# Survival of an electron on an adatom: second-sheet pole and threshold power law

An electron is placed on an adatom at the end of a chain. If the adatom level gives a resonance inside the band of the chain and no bound state, the electron leaks into the band. Its survival amplitude is then the sum of an exponential, which comes from a pole of the resolvent, and band-edge terms, which become power laws at long times. The pole term and the leading long-time tail can be calculated in closed form.

## The model

Take one electron, an adatom orbital $|d\rangle$ of energy $\varepsilon$, and a semi-infinite chain of orthonormal orbitals $|n\rangle$. The chain represents an empty band of a rigid model semiconductor wire, with the energy zero at the band centre:

$$H=\varepsilon|d\rangle\langle d|+V\big(|d\rangle\langle 1|+|1\rangle\langle d|\big)+w\sum_{n\ge1}\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big).$$

The hopping energies $V$ and $w$ are positive. The bare chain has states with amplitudes $\sin n\theta$ and energies $E=2w\cos\theta$, where $0<\theta<\pi$. Define

$$u=\frac{V^2}{w^2},\qquad x=\frac{\varepsilon}{w},\qquad r=\sqrt{1-u},\qquad \tau=\frac{wt}{\hbar},$$

and assume

$$0<u<1,\qquad |x|<\frac{4(1-u)}{2-u}. \tag{1}$$

Since $2-u=1+r^2>2r$, this implies $|x|<2r$. We can therefore write $x=2r\cos\varphi$ with $0<\varphi<\pi$.

The electron starts on the adatom. Its survival amplitude is the diagonal element of the propagator, $A(t)=\langle d|e^{-iHt/\hbar}|d\rangle$, and its survival probability is $P=|A|^2$. In terms of the resolvent $G(z)=\langle d|(z-H)^{-1}|d\rangle$,

$$A(t)=\frac{1}{2\pi i}\oint G(z)\,e^{-izt/\hbar}\,dz, \tag{2}$$

where the contour encircles the spectrum counterclockwise.

## The resolvent and its two sheets

Let $g(z)$ be the end-site resolvent of the bare chain. Removing the end site leaves an identical chain, so $g=1/(z-w^2g)$. The substitution

$$z=w\left(\lambda+\frac1\lambda\right)$$

solves this equation with $g=\lambda/w$.

Each $z$ corresponds to two values, $\lambda$ and $1/\lambda$. The **first sheet**, $|\lambda|<1$, is the physical one, because there $g\to1/z$ at large $z$. The **second sheet** is $|\lambda|>1$. The sheets join on the unit circle, which maps onto the band $-2w\le E\le2w$, the branch cut.

Eliminating the chain gives the adatom a self-energy $\Sigma=V^2g=uw\lambda$, so

$$G=\frac{1}{z-\varepsilon-\Sigma}=\frac{\lambda}{w\,Q(\lambda)},\qquad Q=1-x\lambda+r^2\lambda^2. \tag{3}$$

The zeros of $Q$ are $\lambda=e^{\pm i\varphi}/r$. Their modulus exceeds 1, so both lie on the second sheet and there is no bound state.

Just above the band, $\lambda=e^{-i\theta}$. Continuing downward through the cut therefore leads to the pole at $\lambda=e^{-i\varphi}/r$. Its energy is $z_r=E_r-i\Gamma/2$, with

$$E_r=\varepsilon\,\frac{2-u}{2(1-u)},\qquad \Gamma=\frac{2wu}{r}\sin\varphi. \tag{4}$$

Condition (1) places $E_r$ inside the band. The residue of $G$ at this pole is

$$Z=\frac{\lambda\,dz/d\lambda}{w\,dQ/d\lambda}=1+\frac{u}{2r^2}\,(1+i\cot\varphi). \tag{5}$$

It is complex in general and has $|Z|>1$, so it is not a probability.

## The amplitude as a Bessel series

Changing variables in (2) gives a counterclockwise integral around $\lambda=0$ on the first sheet:

$$A=\frac{1}{2\pi i}\oint\frac{1-\lambda^2}{\lambda\,Q(\lambda)}\,e^{-i\tau(\lambda+1/\lambda)}\,d\lambda.$$

In the expansion of $1/Q$, the coefficient of $\lambda^n$ is $r^n\sin[(n+1)\varphi]/\sin\varphi$. In the exponential, the coefficient of $\lambda^{-n}$ is $(-i)^nJ_n(2\tau)$, where $J_n$ is a Bessel function. Collecting the residue and using $J_n(2\tau)+J_{n+2}(2\tau)=(n+1)J_{n+1}(2\tau)/\tau$ gives

$$A=\sum_{n=0}^{\infty}(-ir)^n\,\frac{\sin[(n+1)\varphi]}{\sin\varphi}\,\frac{(n+1)\,J_{n+1}(2\tau)}{\tau}. \tag{6}$$

The series converges for every $\tau>0$, because $r<1$ and $|J_n|\le1$.

## Separating the pole from the cut

Shrinking the contour in (2) onto the band gives

$$A(t)=\int_{-2w}^{2w}\rho(E)\,e^{-iEt/\hbar}\,dE,$$

with the spectral weight $\rho=-\operatorname{Im}G(E+i0)/\pi$. From (3) and (4),

$$\rho(E)=\frac{u}{2\pi r^2}\,\frac{\sqrt{4w^2-E^2}}{(E-E_r)^2+\Gamma^2/4}. \tag{7}$$

This is a Lorentzian multiplied by a semicircle. With the principal square root, it continues into the lower half-plane as $(G_{\rm I}-G_{\rm II})/(2\pi i)$, where the subscripts label the sheets.

For $t>0$ the exponential decays in that half-plane. Push the path downward while holding its ends at the band edges. It becomes two vertical rays and a clockwise loop around $z_r$:

$$A(t)=Z\,e^{-i(E_r-i\Gamma/2)t/\hbar}+A_-(t)+A_+(t), \tag{8}$$

$$A_\pm(t)=\pm i\,e^{\mp2i\tau}\int_0^\infty\rho(\pm2w-iy)\,e^{-yt/\hbar}\,dy.$$

The pole term by itself gives the probability $P_{\rm pole}=|Z|^2e^{-\Gamma t/\hbar}$, with lifetime $\hbar/\Gamma$. The sum $A_-+A_+$ is the cut term.

## The threshold law

Consider a general lower threshold $E_0$ at which $\rho\simeq c\,(E-E_0)^a$, with $a>-1$. Assume that $\rho$ continues onto the ray $z=E_0-iy$, keeps this leading form there, and grows no faster than a power of $y$.

Watson's lemma then gives the long-time behaviour of the ray integral from its small-$y$ form:

$$-i\,e^{-iE_0t/\hbar}\int_0^\infty c\,(-iy)^a e^{-yt/\hbar}\,dy=c\,\Gamma_{\rm E}(a+1)\left(\frac{\hbar}{t}\right)^{a+1}e^{-iE_0t/\hbar-i\pi(a+1)/2}. \tag{9}$$

Here $\Gamma_{\rm E}$ is Euler's gamma function. At an upper threshold, where $\rho\simeq c\,(E_0-E)^a$, the constant phase has the opposite sign.

The weight (7) has $a=1/2$ at both edges $\pm2w$, with coefficients

$$c_\pm=\frac{u}{\pi w^{3/2}\,(2-u\mp x)^2}. \tag{10}$$

Since $\Gamma_{\rm E}(3/2)=\sqrt\pi/2$, the cut term is

$$A_-+A_+=\frac{\sqrt\pi}{2}\left(\frac{\hbar}{t}\right)^{3/2}\left[c_-e^{i(2\tau-3\pi/4)}+c_+e^{-i(2\tau-3\pi/4)}\right]+O(t^{-5/2}).$$

This outlasts the exponential. The squared modulus of its leading part is

$$P_{\rm tail}=\frac{\pi}{4}\left(\frac{\hbar}{t}\right)^3\left[c_-^2+c_+^2-2c_-c_+\sin4\tau\right]. \tag{11}$$

## Numbers

Take the assumed model parameters $w$ = 1 eV, $V$ = 0.5 eV and $\varepsilon$ = −0.5 eV, which satisfy (1). Equations (4), (5) and (10) give:

- Resonance energy: $E_r$ = −0.583 eV.
- Width: $\Gamma$ = 0.553 eV, for a lifetime of 1.19 fs.
- Pole prefactor: $|Z|^2$ = 1.36.
- Edge coefficients: $c_-w^{3/2}$ = 0.0509 and $c_+w^{3/2}$ = 0.0157.

The table compares the full probability from (8) with the pole and tail expressions.

| $\tau$ | $t$ (fs) | $P$ | $P_{\rm pole}$ | $P_{\rm tail}$ |
|---|---|---|---|---|
| 1 | 0.658 | 0.791 | 0.785 | 0.00318 |
| 5 | 3.29 | 0.0850 | 0.0860 | 8.67 × 10⁻⁶ |
| 10 | 6.58 | 0.00554 | 0.00542 | 1.29 × 10⁻⁶ |
| 20 | 13.2 | 2.60 × 10⁻⁵ | 2.15 × 10⁻⁵ | 4.35 × 10⁻⁷ |
| 30 | 19.7 | 7.04 × 10⁻⁸ | 8.57 × 10⁻⁸ | 5.56 × 10⁻⁸ |
| 60 | 39.5 | 4.92 × 10⁻⁹ | 5.38 × 10⁻¹⁵ | 4.83 × 10⁻⁹ |
| 100 | 65.8 | 3.28 × 10⁻⁹ | 1.34 × 10⁻²⁴ | 3.30 × 10⁻⁹ |

In the second and third rows, the pole term differs from $P$ by 1.2% and 2.1%, respectively. In the last row, the tail differs from it by 0.63%, while the pole term is too small by more than ten orders of magnitude.

Define the crossover time $t_\times$ as the later of the two times at which the pole amplitude equals the upper envelope of the tail amplitude:

$$|Z|\,e^{-\Gamma t_\times/2\hbar}=\frac{\sqrt\pi}{2}\,(c_-+c_+)\left(\frac{\hbar}{t_\times}\right)^{3/2}.$$

For this model, $t_\times$ = 19.1 fs, or 16.1 lifetimes. By then $P_{\rm pole}$ has fallen to 1.4 × 10⁻⁷.

The plot below shows $P_{\rm pole}$ and the envelopes $\frac{\pi}{4}(c_-\pm c_+)^2(\hbar/t)^3$ between which $P_{\rm tail}$ oscillates, for $w$ = 1 eV, $V$ = 0.5 eV and $\varepsilon$ = −0.5 eV; the points are the full $P$ from the first six rows of the table. The points follow the exponential up to about the crossover at $\tau$ = 29.1. At $\tau$ = 60, $P$ lies between the $t^{-3}$ envelopes, far above the pole term.

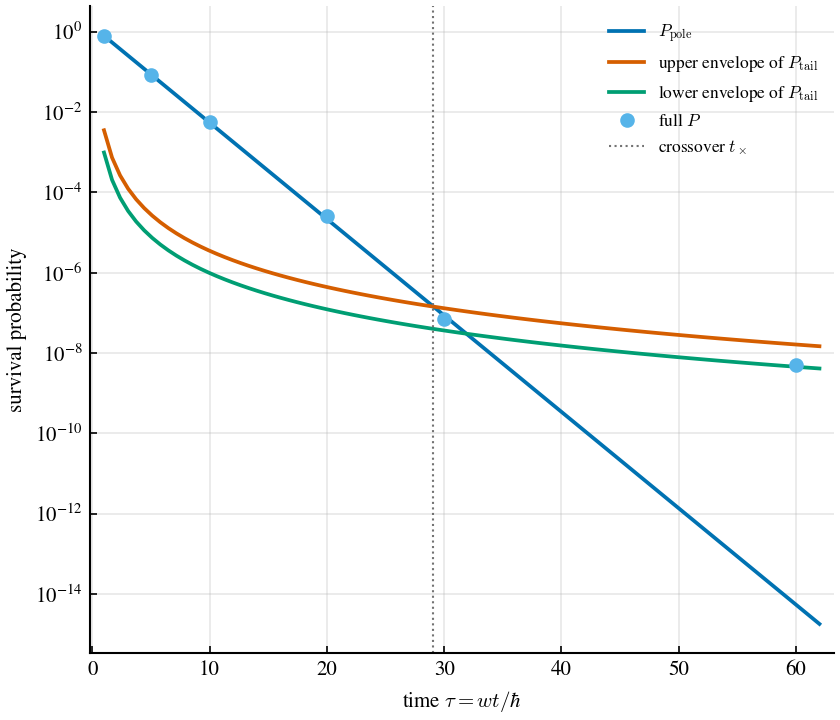

## Comparison with the general statement

**One threshold or two.** When a single threshold supplies the cut term and there is no bound state, (9) gives

$$|A|\to c\,\Gamma_{\rm E}(a+1)\left(\frac{\hbar}{t}\right)^{a+1}.$$

The chain has two thresholds with the same exponent. Equation (11) is the sum of their separate probabilities plus an interference term of period $\pi\hbar/2w$, here 1.03 fs.

**The s-wave exponent.** For a level coupled to any continuum,

$$\rho=\frac{-\operatorname{Im}\Sigma}{\pi\,|E-\varepsilon-\Sigma|^2}.$$

If the denominator is finite and nonzero at threshold, $\rho$ has the exponent of $-\operatorname{Im}\Sigma$, which is $\pi$ times the squared coupling times the density of states.

In a three-dimensional parabolic band, the density of states varies as $(E-E_0)^{1/2}$. An s-wave coupling, which tends to a nonzero constant at threshold, then gives $a=1/2$. If this threshold alone supplies the cut term and there is no bound state, (9) gives $P\propto t^{-3}$ at long times. In the chain, the density of states varies as $1/\sin\theta$ and the squared amplitude on the end site as $\sin^2\theta$. Their product, $\sin\theta\propto\sqrt{4w^2-E^2}$, gives the same exponent.

**No pure exponential.** Let $\rho$ be square-integrable and vanish below some energy, as (7) does. The Paley–Wiener theorem then requires, for any fixed time $t_0>0$,

$$\int_{-\infty}^{\infty}\frac{\big|\ln|A(t)|\big|}{1+(t/t_0)^2}\,dt<\infty.$$

If $|A|\le Ce^{-\kappa t}$ held at all late times with $\kappa>0$, the integrand would fall no faster than $1/t$ and the integral would diverge. This is Khalfin's result: a spectrum bounded below forbids pure exponential decay. A power law makes the integrand fall as $(\ln t)/t^2$, which is integrable. In the adatom model, the square root in (7) both ends the spectrum at the band edges and produces the $t^{-3}$ tail.